# Double occupancy and the mean-field energy error

Two electrons share a two-site Hubbard chain with hopping $t$ and on-site repulsion $U$. The model is solved exactly and in unrestricted mean field, whose solution above $U=2t$ carries opposite local moments that the exact singlet lacks. $D$ is the double occupancy summed over both sites.

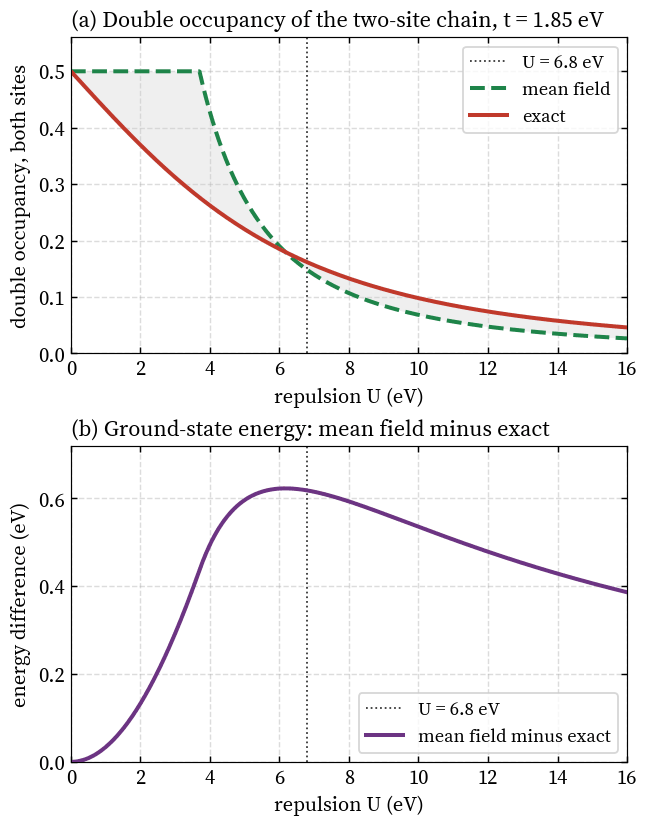

**1. What happens in (a) at the $U$ where the purple curve peaks?**

Green and red cross. Both energies obey $dE/dU=D$, the mean-field one because it is stationary in its orbitals. The slope in (b) is therefore green minus red.

**2. At that crossing, which part of the energy is wrong?**

Only the hopping part. Equal $D$ means equal repulsion energy $UD$, so the whole summit height in (b) is hopping energy that mean field fails to gain. Its moments suppress double occupancy by localising each spin; the singlet does so while keeping more coherent hopping.

**3. How much of the grey area right of the crossing lies beyond the frame?**

Grey area is energy. Both energies vanish as $U\to\infty$, so the full right lobe must cancel the left one, about 0.62 eV. Within the frame, purple falls only to about 0.39 eV, using up 0.23 eV. The thin tail beyond 16 eV thus holds $0.39/0.62\approx63\%$ of the lobe.

Time and hardware: the calculation behind this took 0.15 s (wall time) on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
